# Landau quantum absorption of zero sound

## Model and conventions

- The liquid is uniform and neutral, with $g\ge 2$ equally populated fermion components and total density $\rho$. The quasiparticle energy is $\varepsilon=\hbar^2k^2/2m$, with the constant mean-field shift dropped. The Fermi scales are $k_F=(6\pi^2\rho/g)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=k_BT_F=\hbar^2k_F^2/2m$.
- The density of states at the Fermi surface, per component and per volume, is
$$N_0=\frac{mk_F}{2\pi^2\hbar^2}=\frac{k_F^3}{4\pi^2E_F}.$$
- Unlike components interact through a momentum-independent amplitude $\lambda>0$; like components do not interact. The same $\lambda$ serves as Landau interaction and as collision amplitude. The dimensionless coupling is $u=\lambda N_0$, and the Landau parameter is $F_0=(g-1)u$.
- We take $k_BT\ll E_F$ and $\hbar\omega\ll E_F$, with any ratio $\hbar\omega/k_BT$. Results are of leading order in $k_BT/E_F$ and $\hbar\omega/E_F$ at fixed $F_0$. The equilibrium occupation is then $n(\varepsilon)=1/[e^{(\varepsilon-E_F)/k_BT}+1]$.
- The wave is weak but holds many quanta, so it acts as a classical field. Its form follows from the collisionless kinetic equation and its loss from the golden rule at lowest order. This presupposes $\omega\tau\gg1$, where $\tau$ is the collision time of a thermal quasiparticle, and $\Gamma\ll\omega$, where $\Gamma$ is the decay rate of the wave's energy.
- The attenuation coefficient $\alpha$ refers to the amplitude, which falls as $e^{-\alpha L}$ over a path $L$.
- The cosine of the angle between a quasiparticle's momentum and the wave vector $\mathbf q$ is $x$. Brackets $\langle\dots\rangle$ are averages over directions: $\langle f\rangle=\frac12\int_{-1}^1 f\,dx$.

## Problem 1. The undamped mode

Solve the collisionless Landau equation for a wave in which all components move together. Find the deformation of the Fermi surface and the speed $c=\omega/q$.

**Solution.** The linearised kinetic equation in the mean field $U(\mathbf r,t)$ is
$$\partial_t\,\delta n+\mathbf v\cdot\nabla\,\delta n-\frac{\partial n}{\partial\varepsilon}\,\mathbf v\cdot\nabla U=0 .$$
Write $\delta n=-(\partial n/\partial\varepsilon)\,\nu$, so that $\nu$ is the local displacement of the Fermi surface in energy. Each component changes its density by $N_0\langle\nu\rangle$. A quasiparticle feels the other $g-1$ components, so $U=F_0\langle\nu\rangle$.

Take
$$U=U_0\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}+\text{c.c.},\qquad s=\frac{\omega}{qv_F},$$
with $U_0$ real. The kinetic equation becomes $(s-x)\nu=xU$. Hence
$$\nu=\varphi(x)\,U,\qquad \varphi(x)=\frac{x}{s-x}. \tag{1}$$
Self-consistency requires $F_0\langle\varphi\rangle=1$. For $s>1$ this reads
$$\langle\varphi\rangle=\frac s2\ln\frac{s+1}{s-1}-1=\frac1{F_0}. \tag{2}$$
The expansion $\langle\varphi\rangle=\sum_{j\ge1}s^{-2j}/(2j+1)$ shows that the left side falls monotonically from $\infty$ to $0$ as $s$ goes from $1$ to $\infty$. Each $F_0>0$ therefore has one root $s>1$. This is zero sound, with a speed $c=sv_F$ that does not depend on frequency.

## Problem 2. The energy of the wave

Express the mean energy density $\mathcal E$ of the wave through $U_0$ and $s$.

**Solution.** The particle number is conserved, so energies may be counted from $E_F$. Displacing the Fermi surface by $\nu$ costs $N_0\langle\nu^2\rangle/2$ per component. The interaction adds $\lambda(N_0\langle\nu\rangle)^2$ for each of the $g(g-1)/2$ pairs of components. The sum is
$$\frac{gN_0}{2}\left[\langle\nu^2\rangle+F_0\langle\nu\rangle^2\right].$$
Insert (1) and (2). The mean of $U^2$ over a period is $2U_0^2$, so
$$\mathcal E=gN_0U_0^2\,D,\qquad D=\langle\varphi^2\rangle+\frac1{F_0}. \tag{3}$$
To evaluate $D$, use $\varphi=s/(s-x)-1$ together with
$$\left\langle\frac{s}{s-x}\right\rangle=1+\frac1{F_0},\qquad \left\langle\frac{s^2}{(s-x)^2}\right\rangle=\frac{s^2}{s^2-1}.$$
These give $\langle\varphi^2\rangle=1/(s^2-1)-2/F_0$, and
$$D=\frac1{s^2-1}-\frac1{F_0}. \tag{4}$$
By (3), $D$ is a sum of positive terms.

## Problem 3. Absorption by one quasiparticle

Keeping the recoil, find the least energy a single quasiparticle needs in order to absorb a quantum $(\hbar\mathbf q,\hbar\omega)$. Bound the resulting decay rate $\Gamma_1$.

**Solution.** Conservation of energy and momentum gives
$$\hbar\omega=\hbar qvx+\frac{\hbar^2q^2}{2m}.$$
Since $x\le1$, the speed must satisfy $v\ge v_F(s-q/2k_F)$. The threshold energy is
$$\varepsilon_{\min}=E_F\left(s-\frac{q}{2k_F}\right)^2,\qquad \frac{q}{k_F}=\frac{\hbar\omega}{2sE_F}. \tag{5}$$
Take $q/2k_F<s-1$. Then $\varepsilon_{\min}>E_F$, and at $T=0$ no occupied state can absorb.

At $T>0$, the directional average of the energy delta function is $1/(2\hbar qv)$ above threshold, and the density of states is $N_0v/v_F$. The golden rule gives the net absorbed power per volume,
$$\mathcal P_1=\hbar\omega\,g\,\frac{2\pi}{\hbar}\,U_0^2\,\frac{N_0}{2\hbar qv_F}\int_{\varepsilon_{\min}}^\infty\left[n(\varepsilon)-n(\varepsilon+\hbar\omega)\right]d\varepsilon .$$
The integrand is smaller than $e^{-(\varepsilon-E_F)/k_BT}$. Dividing by (3),
$$\Gamma_1<\frac{\pi s\,k_BT}{\hbar D}\,\exp\left(-\frac{\varepsilon_{\min}-E_F}{k_BT}\right). \tag{6}$$
This channel closes exponentially as $T\to0$. In the next order a second quasiparticle shares the energy and momentum.

## Problem 4. Amplitude for absorption by a pair

Two quasiparticles of unlike components collide, $1\to3$ and $2\to4$, and absorb one quantum:
$$\mathbf k_1+\mathbf k_2+\mathbf q=\mathbf k_3+\mathbf k_4,\qquad \varepsilon_1+\varepsilon_2+\hbar\omega=\varepsilon_3+\varepsilon_4 .$$
Find the amplitude $M$ to order $\lambda U_0$, in unit volume.

**Solution.** The field can act on any of the four legs. Each leg contributes $\lambda U_0/d$, where $d$ is the initial energy minus the intermediate energy.

*Incoming leg.* Quasiparticle 1 absorbs the quantum and then collides:
$$d_1=\varepsilon_1+\hbar\omega-\varepsilon(\mathbf k_1+\mathbf q)\simeq\hbar\omega\left(1-\frac{x_1}{s}\right).$$

*Outgoing leg.* The collision produces $\mathbf k_3-\mathbf q$, which then absorbs. With overall energy conservation,
$$d_3=\varepsilon_3-\hbar\omega-\varepsilon(\mathbf k_3-\mathbf q)\simeq-\hbar\omega\left(1-\frac{x_3}{s}\right).$$
The second form of each denominator is its leading order: speeds are set to $v_F$, and the recoil, a fraction $q/(2sk_F)$ of $\hbar\omega$, is dropped. Legs 2 and 4 give the same expressions with $x_2$ and $x_4$.

*Occupied intermediate state.* If the state $b$ with wave vector $\mathbf k_1+\mathbf q$ is full, the steps occur in reverse order: the collision empties $b$, and the field refills it from state 1. The denominator is then $-d_1$. In terms of fermion operators $a$, the two orders combine into
$$\frac{\lambda U_0}{d_1}\,[a_3^\dagger a_b,\;a_b^\dagger a_1]=\frac{\lambda U_0}{d_1}\,a_3^\dagger a_1 ,$$
multiplied by $a_4^\dagger a_2$. The occupation of $b$ has dropped out, so intermediate states carry no Pauli factor.

Now use $1/(1-x/s)=1+\varphi(x)$. The four constants cancel between incoming and outgoing legs, leaving
$$M=\frac{\lambda U_0}{\hbar\omega}\,\Delta\varphi,\qquad \Delta\varphi=\varphi(x_1)+\varphi(x_2)-\varphi(x_3)-\varphi(x_4). \tag{7}$$
Emission follows from $(\mathbf q,\omega)\to(-\mathbf q,-\omega)$. This changes the sign of every denominator and leaves $|M|^2$ unchanged.

## Problem 5. Separating energies and directions

Write the rates per volume of absorption, $R_+$, and of emission, $R_-$. Reduce each to an energy integral times an angular average.

**Solution.** The initial states must be occupied and the final states empty. Summing the golden rule over the pairs of components,
$$R_\pm=\frac{g(g-1)}2\,\frac{2\pi}{\hbar}\int\prod_{i=1}^4\frac{d^3k_i}{(2\pi)^3}\,(2\pi)^3\delta^3(\mathbf k_1+\mathbf k_2\pm\mathbf q-\mathbf k_3-\mathbf k_4)\,|M|^2\,n_1n_2(1-n_3)(1-n_4)\,\delta(\varepsilon_1+\varepsilon_2\pm\hbar\omega-\varepsilon_3-\varepsilon_4).$$
The Pauli factors and the energy delta function confine all four energies to a shell about $E_F$ whose width is set by $k_BT$ and $\hbar\omega$. At leading order we therefore drop $\mathbf q$ in the momentum delta function and put $\mathbf k_i=k_F\mathbf e_i$, with unit vectors $\mathbf e_i$. Each $\int d^3k/(2\pi)^3$ becomes $N_0\int d\varepsilon\,\langle\dots\rangle$, with $\varepsilon$ running over the whole real axis.

The amplitude (7) depends on the directions and not on the four energies, so the integral factorises:
$$R_\pm=\frac{g(g-1)}2\,\frac{2\pi}{\hbar}\left(\frac{\lambda U_0}{\hbar\omega}\right)^2N_0^4\left(\frac{2\pi}{k_F}\right)^3G\,J(\pm\hbar\omega), \tag{8}$$
where
$$J(E)=\int d\varepsilon_1\,d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4\;n_1n_2(1-n_3)(1-n_4)\,\delta(\varepsilon_1+\varepsilon_2+E-\varepsilon_3-\varepsilon_4),$$
$$G=\left\langle\delta^3(\mathbf e_1+\mathbf e_2-\mathbf e_3-\mathbf e_4)\,(\Delta\varphi)^2\right\rangle .$$
In $G$ the four directions are averaged independently. All the temperature dependence is in $J$.

## Problem 6. The Pauli factors

Evaluate $J(E)$, the ratio of emission to absorption, and the difference $J(E)-J(-E)$.

**Solution.** *One quasiparticle.* The Fermi function obeys
$$n(\varepsilon)\,[1-n(\varepsilon+E)]=\frac{n(\varepsilon)-n(\varepsilon+E)}{1-e^{-E/k_BT}} .$$
The numerator integrates to $E$. The phase space for gaining the energy $E$ is thus
$$B(E)=\int n(\varepsilon)\,[1-n(\varepsilon+E)]\,d\varepsilon=\frac{E}{1-e^{-E/k_BT}} .$$

*Two quasiparticles.* One gains $E'$ and the other $E-E'$, so $J(E)=\int B(E')B(E-E')\,dE'$. With $z=E/k_BT$ and $y=E'/k_BT$,
$$J=(k_BT)^3\int_{-\infty}^{\infty}\frac{y\,(z-y)\,dy}{(1-e^{-y})(1-e^{y-z})} .$$
Split the denominator by the identity
$$\frac{1-e^{-z}}{(1-e^{-y})(1-e^{y-z})}=\frac12\coth\frac y2+\frac12\coth\frac{z-y}2 ,$$
and write each term as
$$\frac12\coth\frac y2=\operatorname{sgn}y\left(\frac12+\frac1{e^{|y|}-1}\right).$$

Take $z>0$. The two terms $\frac12\operatorname{sgn}$ add to 1 for $0<y<z$ and cancel elsewhere. They contribute
$$\int_0^z y\,(z-y)\,dy=\frac{z^3}{6}.$$
The two remaining terms are equal, by $y\to z-y$. In each, the part odd in $y$ drops out, leaving
$$2z\int_0^\infty\frac{y\,dy}{e^y-1}=\frac{\pi^2z}{3}.$$
The total is $z^3/6+2\pi^2z/3=z(z^2+4\pi^2)/6$. The same form holds for $z<0$, because the integral with the two hyperbolic cotangents is odd in $z$. Therefore
$$J(E)=\frac{E\,[E^2+(2\pi k_BT)^2]}{6\,(1-e^{-E/k_BT})}. \tag{9}$$

Replacing $E$ by $-E$ gives $J(-E)=e^{-E/k_BT}J(E)$, which is detailed balance:
$$\frac{R_-}{R_+}=e^{-\hbar\omega/k_BT}. \tag{10}$$
In the net rate the denominator of (9) cancels:
$$J(\hbar\omega)-J(-\hbar\omega)=\frac{\hbar\omega}{6}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right]. \tag{11}$$

## Problem 7. The angular average

Evaluate $G$ by expanding $\varphi$ in Legendre polynomials $P_l$. Show that the harmonics $l=0$ and $l=1$ do not contribute.

**Solution.** *The weight.* Let $\mathbf K=\mathbf e_1+\mathbf e_2$. Then $K^2=2+2\,\mathbf e_1\cdot\mathbf e_2$, and the scalar product is uniform on $[-1,1]$. So $\mathbf K$ has the probability density $1/(8\pi K)$ in the ball $K<2$. The same holds for $\mathbf e_3+\mathbf e_4$, whence
$$\left\langle\delta^3(\mathbf e_1+\mathbf e_2-\mathbf e_3-\mathbf e_4)\right\rangle=\int_0^2\frac{4\pi K^2\,dK}{(8\pi K)^2}=\frac1{8\pi}.$$
Denote by an overbar the average with this delta function as weight, normalised to 1. Then
$$G=\frac{W}{8\pi},\qquad W=\overline{(\Delta\varphi)^2}.$$

*The geometry.* The integrand above is constant, so $w=K/2$ is uniform on $[0,1]$. The four unit vectors lie on a cone about $\mathbf K$ whose half-angle has the cosine $w$. The azimuths of the incoming and the outgoing pair are independent. By the addition theorem,
$$\overline{P_l(\mathbf e_1\cdot\mathbf e_3)}=\int_0^1P_l(w)^2\,dw=\frac1{2l+1}.$$
The weight is unchanged by the exchange $\mathbf e_2\leftrightarrow-\mathbf e_3$, so
$$\overline{P_l(\mathbf e_1\cdot\mathbf e_2)}=\frac{(-1)^l}{2l+1}.$$

*The harmonics.* Write $\varphi=\sum_l\varphi_lP_l(x)$. From $\varphi=s/(s-x)-1$,
$$\varphi_l=(2l+1)\,s\,Q_l(s)-\delta_{l0},\qquad Q_l(s)=\frac12\int_{-1}^1\frac{P_l(x)}{s-x}\,dx ,$$
where $Q_l$ is the Legendre function of the second kind.

The weight is invariant under rotations, so we may average over the direction of $\mathbf q$ as well. This turns $P_l(x_i)P_{l'}(x_j)$ into $\delta_{ll'}P_l(\mathbf e_i\cdot\mathbf e_j)/(2l+1)$. The square $(\Delta\varphi)^2$ has four diagonal terms, four positive terms of the type $(1,2)$ and eight negative terms of the type $(1,3)$. Thus
$$W=4\sum_l\frac{\varphi_l^2}{2l+1}\left[1+\frac{(-1)^l-2}{2l+1}\right].$$
The bracket vanishes for $l=0$ and $l=1$, which expresses the conservation of particle number and of momentum in a collision. What remains is
$$W=4s^2\sum_{l=2}^\infty\left[2l-1+(-1)^l\right]Q_l(s)^2 . \tag{12}$$
Like $D$, this is a positive number fixed by $F_0$.

## Problem 8. The attenuation coefficient

Find $\Gamma$ and $\alpha$ for absorption by pairs. Give the limits of low and high frequency.

**Solution.** Each net absorption takes $\hbar\omega$ from the wave, so the power lost per volume is $\mathcal P=\hbar\omega\,(R_+-R_-)$. Three powers of frequency stand outside the bracket of (11): $\hbar\omega$ from the quantum, $(\hbar\omega)^{-2}$ from $|M|^2$, and $\hbar\omega$ from (11). They cancel.

In (8) use $\lambda N_0=u$, $G=W/8\pi$ and $N_0(2\pi/k_F)^3/8\pi=1/4E_F$. The result is
$$\mathcal P=\frac{\pi\,g(g-1)\,u^2N_0U_0^2\,W}{24\,\hbar E_F}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right].$$
Dividing by the energy density (3) removes the amplitude of the wave:
$$\Gamma=\frac{\pi(g-1)u^2}{24}\,\frac WD\,\frac{(\hbar\omega)^2+(2\pi k_BT)^2}{\hbar E_F}. \tag{13}$$

The mode has no dispersion, so its energy travels at $c=sv_F$. The energy falls as $e^{-2\alpha L}$, hence $\alpha=\Gamma/2c$. With $\hbar v_F=2E_F/k_F$,
$$\boxed{\;\alpha=A\,T^2\left[1+\left(\frac{\hbar\omega}{2\pi k_BT}\right)^2\right]\;} \tag{14}$$
$$A=\frac{\pi^3(g-1)u^2}{24\,s}\,\frac WD\,\frac{k_F}{T_F^2}. \tag{15}$$
The coefficient $A$ depends on neither $T$ nor $\omega$. The bracket in (14) comes from the Pauli factors and contains no parameter of the interaction.

- For $\hbar\omega\ll2\pi k_BT$, with $\omega$ still far above the quasiparticle collision rate $1/\tau$, $\alpha\to AT^2$. In this range the attenuation is independent of frequency.
- For $2\pi k_BT\ll\hbar\omega\ll E_F$, the attenuation is proportional to $\omega^2$ and independent of temperature:
$$\alpha\to\alpha_0=A\left(\frac{\hbar\omega}{2\pi k_B}\right)^2. \tag{16}$$
- The two terms are equal at $T_*=\hbar\omega/2\pi k_B$, and (14) can be written $\alpha=A\,(T^2+T_*^2)$.

At $T=0$ there is no emission, by (10). The quantum lifts two quasiparticles out of the filled Fermi sea, with the phase space $J=(\hbar\omega)^3/6$. In this limit $\alpha_0/q\propto\omega$, so the loss per wavelength vanishes as $\omega\to0$.

## Problem 9. A ytterbium-173 gas

A uniform $^{173}$Yb gas, with atomic mass 173 amu, is held at $T/T_F$ = 0.05. It carries zero sound with $\hbar\omega/E_F$ = 0.3. Describe it by the model above, with $m$ equal to the atomic mass and the assumed parameters $g$ = 6, $u$ = 0.5 and $\rho$ = 6 × 10¹⁴ cm⁻³. Results that depend on these parameters are those of the model, at the leading order stated.

(a) Which regime is the gas in?

(b) Find the sound speed and the attenuation.

(c) Check that the damping is weak and that pairs dominate it.

(d) At fixed frequency, how cold must the gas be for the thermal term to fall to a tenth of the quantum term?

**Solution.** (a) The two given ratios fix $\hbar\omega/k_BT$ = 6.0 and $\hbar\omega/2\pi k_BT$ = 0.955. The bracket in (14) is 1.91. The crossover lies at $T_*/T_F$ = 0.0477, just below the temperature of the gas.

The quantum term supplies 47.7 % of $\alpha$ and the thermal term 52.3 %. The gas is in the crossover, and both terms must be kept. By (10), the ratio of emission to absorption is 0.00248. Emission is thus already suppressed at a frequency where the $\omega^2$ law (16) has not yet taken over.

The attenuation by pairs levels off at $\alpha_0$ as the gas is cooled, while the thermal term $AT^2$ alone would fall to zero. The figure shows (14) and its two terms, in units of $\alpha_0$, against $T/T_F$ at fixed $\hbar\omega/E_F$ = 0.3. The terms cross at $T_*/T_F$ = 0.0477, where $\alpha=2\alpha_0$; the gas, at $T/T_F$ = 0.05, lies just to the right of this point.

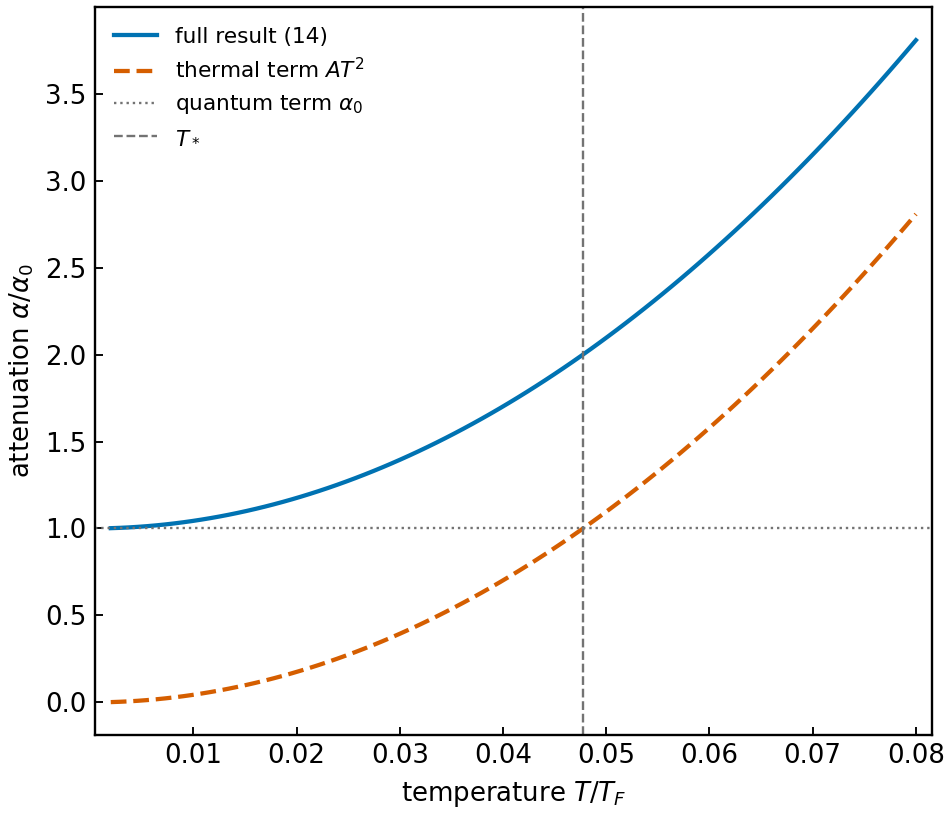

(b) The assumed density gives the scales

- $k_F$ = 18.1 µm⁻¹, $v_F$ = 6.64 mm/s and $T_F$ = 459 nK;
- $T$ = 22.9 nK and $\omega/2\pi$ = 2.87 kHz.

The assumed coupling gives $F_0$ = 2.5. The root of (2) is $s$ = 1.228, so $c$ = 8.15 mm/s and the wavelength is $2\pi/q$ = 2.84 µm.

From (4), $D$ = 1.57, and from (12), $W$ = 0.874. Equation (15) then gives $AT_F^2/k_F$ = 0.731. The two terms of (14) are

- thermal: $AT^2$ = 0.0331 µm⁻¹;
- quantum: $\alpha_0$ = 0.0302 µm⁻¹.

Their sum is $\alpha$ = 0.0632 µm⁻¹. The amplitude falls by a factor $e$ over 15.8 µm, or 5.56 wavelengths.

(c) Equation (13) gives $\Gamma$ = 1030 s⁻¹, so $\Gamma/\omega$ = 0.0572, which is below a tenth.

From (5), $q/2k_F$ = 0.0611, which is smaller than $s-1$ = 0.228. The threshold for a single quasiparticle lies above the Fermi energy, at $\varepsilon_{\min}/E_F$ = 1.36. The bound (6) limits $\Gamma_1/\Gamma$ to 0.0052, less than a hundredth. Absorption by pairs dominates.

(d) The ratio of the thermal to the quantum term is $(T/T_*)^2$. It equals $1/10$ at $T=T_*/\sqrt{10}$, that is, at $T/T_F$ = 0.0151, or 6.93 nK. Below this temperature $\alpha$ exceeds $\alpha_0$ by less than a tenth. Cooling from the given temperature to $T=0$ lengthens the decay length by a factor of 2.10, to the limit $1/\alpha_0$ = 33.2 µm.